Spin-orbit matrix elements over spin multiplets: nine problems leading to CH₂ and SiH₂

Premises and conventions

The spin-orbit coupling between a multiplet of spin S and a multiplet of spin S′ is a block of (2S+1)(2S′+1) matrix elements. The problems below reduce this block to three numbers and, for the ¹A₁ and ³B₁ states of CH₂ and SiH₂, to one.

The nuclei are held fixed, and there is no magnetic field. A spin-free Hamiltonian H₀ has eigenstates |a S M⟩, where S is the total spin, M its projection on z, and a stands for all other labels. The 2S+1 states with the same a and S form a multiplet. All states have the same number of electrons, so S − S′ is an integer.

Angular momenta are measured in units of ħ. Electron i has spin s(i), and the total spin operator is Ŝ = Σ_i s(i). The ladder operators are Ŝ± = Ŝ_x ± iŜ_y. Phases follow Condon and Shortley, so that

Ŝ± |a S M⟩ = √[S(S+1) − M(M±1)] |a S M±1⟩.

The spin-orbit operator is taken to be a sum of one-electron terms:

H_SO = Σ_i h(i)·s(i), with h = −i [ħ²/(2mₑ²c²)] ∇U × ∇.   (1)

Here mₑ is the electron mass, c the speed of light, and U a real effective potential energy with the symmetry of the nuclear frame. The vector h has the dimension of energy, is Hermitian, and acts on spatial coordinates and not on spin.

The spherical components of any vector A are

A₀ = A_z,  A₊₁ = −(A_x + iA_y)/√2,  A₋₁ = (A_x − iA_y)/√2.

The same combinations, without complex conjugation, are used when the Cartesian components are complex numbers.

Problem 1. Why the individual spins are needed

Show that an operator L·Ŝ, with L a spatial vector operator, cannot connect different values of S. Then show for two electrons which part of H_SO can.

Solution. Ŝ² commutes with each component of Ŝ and with every spatial operator, so it commutes with L·Ŝ. The matrix element of this commutator is

[S(S+1) − S′(S′+1)] ⟨a S M| L·Ŝ |b S′ M′⟩ = 0.

The element of L·Ŝ therefore vanishes for S ≠ S′.

For two electrons, equation (1) can be rearranged as

H_SO = ½[h(1) + h(2)]·Ŝ + ½[h(1) − h(2)]·[s(1) − s(2)].   (2)

The first term has the form L·Ŝ. To examine the second, write α and β for spin up and spin down, with electron 1 standing first in each product. The singlet and triplet spin functions are

χ(0,0) = (αβ − βα)/√2,
χ(1,+1) = αα,  χ(1,0) = (αβ + βα)/√2,  χ(1,−1) = ββ.

The operator s_z(1) − s_z(2) multiplies αβ by +1 and βα by −1. Hence

[s_z(1) − s_z(2)] χ(1,0) = χ(0,0).   (3)

The second term of equation (2) thus carries the singlet-triplet coupling. A reduction that is to include this coupling has to keep the sum over individual spins.

Problem 2. The operator has rank one in spin

Write H_SO in spherical components, and find how its pieces commute with the total spin.

Solution. Inserting the spherical components gives h_x s_x + h_y s_y = −h₋₁s₊₁ − h₊₁s₋₁. Define

O(k,q) = Σ_i h_k(i) s_q(i),

where k labels a spatial component, Cartesian or spherical, and q = −1, 0, +1 labels a spin component. Then

H_SO = Σ_q (−1)^q O(−q,q).   (4)

Spins of different electrons commute, so the commutator of Ŝ with s(i) equals that of s(i) with itself, component by component. The relation [s_x, s_y] = i s_z and its cyclic partners give, for example, [Ŝ₊, s₀] = √2 s₊₁ and [Ŝ₊, s₋₁] = √2 s₀. Since h_k(i) commutes with Ŝ, it passes through these commutators as a constant factor. Summing over electrons gives

[Ŝ_z, O(k,q)] = q O(k,q),
[Ŝ±, O(k,q)] = √[2 − q(q±1)] O(k,q±1).   (5)

The coefficients are those of the ladder relation for a spin of 1 with projection q. This is the meaning of "rank one in spin": for each fixed k, the three operators O(k,q) behave under spin rotations like the three members of a triplet. No spatial symmetry of the molecule has been used.

Problem 3. The reduction

Show that the dependence of the block on M and M′ is contained in one angular-momentum coefficient.

Solution. Fix k and consider the vectors O(k,q)|b S′ M′⟩. By equation (5), a component of Ŝ acts on such a vector as the sum of two parts, one acting on the label M′ as on a spin S′ and one acting on the label q as on a spin 1. The vectors can therefore be coupled with Clebsch-Gordan coefficients:

|φ J m⟩ = Σ_q Σ_M′ ⟨S′ M′; 1 q|J m⟩ O(k,q)|b S′ M′⟩.

For each J from |S′ − 1| to S′ + 1, these vectors obey the ladder relation of a multiplet of spin J. They need not be normalized and may be zero.

Because Ŝ² and Ŝ_z are Hermitian, the overlap ⟨a S M|φ J m⟩ vanishes unless J = S and m = M. Now evaluate ⟨a S M+1|Ŝ₊|φ S M⟩ twice, letting Ŝ₊ act first to the right and then to the left. The same square root appears both times, and it cancels:

⟨a S M+1|φ S M+1⟩ = ⟨a S M|φ S M⟩.

The overlap is independent of M. Call it V_k/√(2S+1). The Clebsch-Gordan transformation is orthogonal, and inverting it gives

⟨a S M|O(k,q)|b S′ M′⟩ = ⟨S′ M′; 1 q|S M⟩ V_k/√(2S+1).

The Wigner 3j symbol, written here on one line with its upper row before the semicolon, is related to this coefficient by

⟨S′ M′; 1 q|S M⟩ = (−1)^(S−M) √(2S+1) (S 1 S′; −M q M′).

Hence

⟨a S M|O(k,q)|b S′ M′⟩ = (−1)^(S−M) (S 1 S′; −M q M′) V_k.   (6)

This is the Wigner-Eckart theorem in spin space. O(k,q) is linear in h_k, so the three numbers V_k combine like the components of a vector. This reduced spatial vector V depends on the two multiplets but not on M, M′ or q. Substituting equation (6) in equation (4) gives the central result:

⟨a S M|H_SO|b S′ M′⟩ = Σ_q (−1)^(q+S−M) (S 1 S′; −M q M′) V_(−q).   (7)

It holds for any number of electrons, for an operator of the form Σ_i h(i)·s(i) with spin-free h, and for multiplets of definite spin with the stated phases.

Problem 4. Selection rules and total strength

Find which elements of the block must vanish, and find the sum of the squared moduli of all its elements.

Solution. A 3j symbol vanishes unless its lower row adds to zero. This requires q = M − M′, so at most one term of equation (7) contributes to a given element, and

M − M′ = 0 or ±1.

The upper row must satisfy the triangle condition |S − S′| ≤ 1 ≤ S + S′. The left inequality gives

S − S′ = 0 or ±1.

The right inequality excludes S = S′ = 0. All singlet-singlet elements of H_SO vanish, including the expectation value in a singlet. Singlet-quintet elements vanish by the left inequality. These conditions are necessary and not sufficient, because V itself may be zero.

When the triangle condition holds, the orthogonality relation of the 3j symbols states that, for each q,

Σ_M Σ_M′ (S 1 S′; −M q M′)² = 1/3.

The change from Cartesian to spherical components is unitary, so the squared moduli of the three components have the same sum in both forms. The total strength Γ of the block is therefore given by

Γ² = Σ_M Σ_M′ |⟨a S M|H_SO|b S′ M′⟩|² = (|V_x|² + |V_y|² + |V_z|²)/3.   (8)

Γ is proportional to the length of V and does not depend on the orientation of the axes.

Problem 5. The least work that fixes a block

Show how to obtain V from one pair of states. Does one nonzero element of H_SO suffice?

Solution. Choose a pair M, M′ whose 3j symbol is not zero, and evaluate the left side of equation (6) for k = x, y and z. Division by the coefficient gives all of V, and equation (7) then gives all of the block.

Since H_SO is Hermitian, the multiplets can be ordered so that S′ = S or S′ = S + 1. Take M′ = M, so that q = 0, and abbreviate f = (−1)^(S−M) (S 1 S′; −M 0 M). The closed forms of these 3j symbols are

f = M/√[S(S+1)(2S+1)] for S′ = S > 0,
f = −√[(S+1)² − M²]/√[(S+1)(2S+1)(2S+3)] for S′ = S + 1.

At M = S both are nonzero. Thus

V_k = ⟨a S S| Σ_i h_k(i) s_z(i) |b S′ S⟩/f, with f taken at M = S.   (9)

The choice M = M′ = 0 would fail for two triplets, because f is zero there whatever V may be.

One element of H_SO itself is less informative. By equation (7) it contains the single component V_(M′−M), so, if its 3j symbol is not zero, it fixes the elements with the same M − M′. One pair of states fixes the whole block when all three spatial components are evaluated for that pair. One nonzero element of H_SO suffices when V is already known up to a common factor, for instance when symmetry confines it to one axis.

Problem 6. Three blocks written out

Write out the blocks for equal spins, for a doublet and a quartet, and for a singlet and a triplet.

Solution. For equal spins, note that the components of Ŝ also satisfy equation (5), so their elements have the form of equation (6). The diagonal element of Ŝ_z is M, and comparison with f shows that the reduced element of Ŝ is √[S(S+1)(2S+1)]. For S > 0 it follows that

⟨a S M|H_SO|b S M′⟩ = V·⟨S M|Ŝ|S M′⟩/√[S(S+1)(2S+1)].

Within such a block H_SO acts as a fixed vector dotted into the total spin.

For S = 1/2 and S′ = 3/2, equation (7) gives the following rows, with columns in the order M′ = +3/2, +1/2, −1/2, −3/2:

M = +1/2:  [ −V₊₁/2,  −V₀/√6,  −V₋₁/(2√3),  0 ]
M = −1/2:  [ 0,  −V₊₁/(2√3),  −V₀/√6,  −V₋₁/2 ]

The eight entries contain three independent numbers. In the sum of squared moduli, V₊₁ and V₋₁ each have the weight 1/4 + 1/12 = 1/3, and V₀ has the weight 1/6 + 1/6 = 1/3, in agreement with equation (8).

For S = 0 and S′ = 1 the contributing term has q = −M′, and its 3j symbol is (0 1 1; 0 q −q) = (−1)^(1−q)/√3. The two phases in equation (7) multiply to −1. With the abbreviation W = −V/√3,

⟨a 0 0|H_SO|b 1 M′⟩ = W_M′.   (10)

The three elements are the spherical components of W. Since f = −1/√3 in this case, equation (9) becomes

W_k = ⟨a 0 0| Σ_i h_k(i) s_z(i) |b 1 0⟩.   (11)

Write the triplet states as |+1⟩, |0⟩ and |−1⟩, and form the combinations

|T_x⟩ = (|−1⟩ − |+1⟩)/√2,  |T_y⟩ = i(|−1⟩ + |+1⟩)/√2,  |T_z⟩ = |0⟩.

The ladder relation shows that Ŝ_k|T_k⟩ = 0, so |T_k⟩ is the sublevel with zero spin projection on axis k. Equation (10) turns into

⟨a 0 0|H_SO|T_k⟩ = W_k for k = x, y, z.   (12)

Each Cartesian component of W couples the singlet to one sublevel, and Γ is the length of W.

Problem 7. A bent XH₂ molecule

Let X be C or Si, and take a bent frame with two equal bonds, of point group C₂ᵥ. Put the molecule in the yz plane with z along the twofold axis. Find the form of the block between a ¹A₁ state and a ³B₁ state, both taken at the same geometry.

Solution. The superscript is 2S + 1. The letter and its subscript give the signs that the state acquires under the half turn about z, the reflection in the xz plane and the reflection in the yz plane, in that order:

A₁: (+, +, +)
A₂: (+, −, −), the signs of h_z
B₁: (−, +, −), the signs of h_y and of x
B₂: (−, −, +), the signs of h_x

The signs for h follow from equation (1), because U is unchanged by these operations. For example, h_y is proportional to (∂U/∂z)∂/∂x − (∂U/∂x)∂/∂z, which changes sign under x → −x and is unchanged under y → −y.

Apply each operation to the spatial coordinates of all electrons and leave the spins alone. This is a unitary transformation, so it leaves the element in equation (11) unchanged. It also multiplies that element by the product of the signs of the singlet, of h_k and of the triplet. The element must vanish if this product is −1 for any operation.

For A₁ and B₁ the product is +1 throughout when h_k has the signs of B₁, which selects k = y. Hence W_x = W_z = 0, and equation (10) gives, in the order M′ = +1, 0, −1,

⟨¹A₁|H_SO|³B₁ M′⟩ = [ −iW_y/√2,  0,  −iW_y/√2 ].   (13)

Here one nonzero element does fix the whole block. The M′ = 0 element is zero for any value of W_y, so it does not measure the coupling. By equation (12), the singlet couples to |T_y⟩ and not to |T_x⟩ or |T_z⟩.

Within the triplet the signs of bra and ket cancel, and a nonzero component of V would need the signs of A₁. No component of h has them, so the block of H_SO within ³B₁ vanishes.

Problem 8. The remaining number in a two-electron model

Assume two electrons in two real orthonormal orbitals, with all other electrons included in U. The orbital p, of symmetry B₁, is the p_x orbital of atom X. The orbital n, of symmetry A₁, is

n = λ p_z + √(1 − λ²) η,

where η is a normalized A₁ combination of s orbitals, orthogonal to p_z. Assume that h acts as ζl within the p shell of X, where l is the orbital angular momentum, and that it has no elements involving η. Take the spatial functions

Φ_S = c₁ n(1)n(2) − c₂ p(1)p(2),
Φ_T = [n(1)p(2) − p(1)n(2)]/√2,

with c₁² + c₂² = 1 and c₁ ≥ c₂ ≥ 0. The states are Φ_S χ(0,0) for ¹A₁ and Φ_T χ(1,M′) for ³B₁. The quantities ζ > 0, λ (between 0 and 1) and c₂ are assumed parameters of the model. Find the block, and check one element without the 3j symbols.

Solution. Split the operator in equation (11) as in equation (2). The part containing Ŝ_z does not contribute, and equation (3) gives a spin factor of 1 for the other part:

W_y = ½⟨Φ_S|h_y(1) − h_y(2)|Φ_T⟩ = ⟨Φ_S|h_y(1)|Φ_T⟩.

The second equality holds because Φ_S is even and Φ_T is odd under exchange of the electrons. The operator h_y(1) leaves electron 2 alone, so its orbital must be the same in bra and ket. This leaves

W_y = −[c₁⟨n|h_y|p⟩ + c₂⟨p|h_y|n⟩]/√2.

The orbitals p_x and p_z are x and z times the same radial function. With l_y = −i(z ∂/∂x − x ∂/∂z) one finds l_y p_x = −i p_z. Therefore ⟨n|h_y|p⟩ = −iζλ and, by Hermiticity, ⟨p|h_y|n⟩ = +iζλ. The result is

W_y = iw, with w = ζλ(c₁ − c₂)/√2.   (14)

The reduced vector is V = (0, −i√3 w, 0), the total strength is Γ = w, and equation (13) becomes

⟨¹A₁|H_SO|³B₁ M′⟩ = [ w/√2,  0,  w/√2 ].   (15)

For the check, use s_y α = (i/2)β to obtain

[s_y(1) − s_y(2)] αα = (i/2)(βα − αβ) = −(i/√2) χ(0,0).

The spatial factor of the second term of equation (2) is iw. The M′ = +1 element is then (iw)(−i/√2) = w/√2, as in equation (15).

The two configurations of the singlet contribute with opposite signs. The coupling is proportional to c₁ − c₂ and vanishes when their weights are equal.

Problem 9. Levels and mixing in models of CH₂ and SiH₂

Let Δ be the triplet energy minus the singlet energy under H₀ at the common geometry. Use the following assumed parameters, which define two model molecules; the results belong to these models.

CH₂ model: ζ = 4 meV, λ = 0.7, Δ = −400 meV.
SiH₂ model: ζ = 16 meV, λ = 0.6, Δ = 900 meV.

For both, assume c₂ = 0.2. Diagonalize H₀ + H_SO in the space of the four states of ¹A₁ and ³B₁. Find the coupling block, the splitting of the triplet and the triplet weight in the singlet-like state.

Solution. Put the unperturbed singlet at zero energy. H_SO has no element within the singlet (Problem 4) and none within the triplet (Problem 7). The sublevels |T_x⟩ and |T_z⟩ are uncoupled and stay at Δ. The singlet and the combination (|+1⟩ + |−1⟩)/√2, which is |T_y⟩ up to a phase, form a 2 × 2 problem with rows [0, w] and [w, Δ]. Its energies satisfy E(E − Δ) = w², so

E = Δ/2 ± √(Δ²/4 + w²).

The two levels move apart, each by

δ = √(Δ²/4 + w²) − |Δ|/2.   (16)

This is also the splitting between the coupled triplet sublevel and the two uncoupled ones.

The singlet-like level has |E| = δ. The first row of the eigenvalue equation shows that its triplet and singlet amplitudes have the ratio δ/w in modulus. Equation (16) implies w² = δ² + |Δ|δ, so the triplet weight is

P = δ²/(δ² + w²) = δ/√(Δ² + 4w²).   (17)

To lowest order in w/Δ, these results are δ = w²/|Δ| and P = w²/Δ².

Normalization gives c₁ = 0.980, so c₁ − c₂ = 0.780. Equations (14) to (17) then give the following values.

CH₂ model:
Total strength w = 1.54 meV.
Elements for M′ = ±1: 1.09 meV each; for M′ = 0: zero.
Triplet splitting δ = 0.00596 meV.
Triplet weight P = 1.49 × 10⁻⁵.

SiH₂ model:
Total strength w = 5.29 meV.
Elements for M′ = ±1: 3.74 meV each; for M′ = 0: zero.
Triplet splitting δ = 0.0311 meV.
Triplet weight P = 3.46 × 10⁻⁵.

In the CH₂ model the triplet lies below the singlet, so the coupled sublevel is pushed below the other two. In the SiH₂ model the triplet lies above the singlet, and the coupled sublevel is pushed above them.

The coupling in the SiH₂ model is 3.43 times that in the CH₂ model, while its gap |Δ| is 2.25 times as large. The triplet weight follows the square of w/Δ to lowest order, so the larger gap offsets part of the larger coupling, and the weight is 2.32 times as large. In each model the three elements of the block, the splitting and the mixing all follow from the gap Δ and the single reduced component V_y = −i√3 w.

Two parallel lines of slope −2, a factor of 11.8 apart, emerge at large gaps when P from equation (17) is plotted against |Δ| on logarithmic axes, with w held at 1.54 meV for CH₂ and 5.29 meV for SiH₂. Only when the gap shrinks to the order of w do the curves bend over toward equal mixing, P = 1/2. The marked gaps of the two models, 400 and 900 meV, lie far out on the straight parts, where the lowest-order result P = w²/Δ² holds.

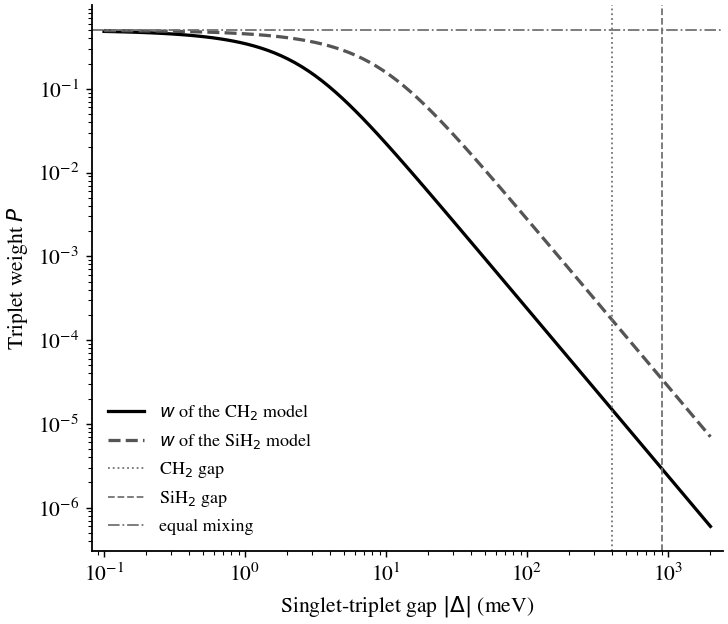

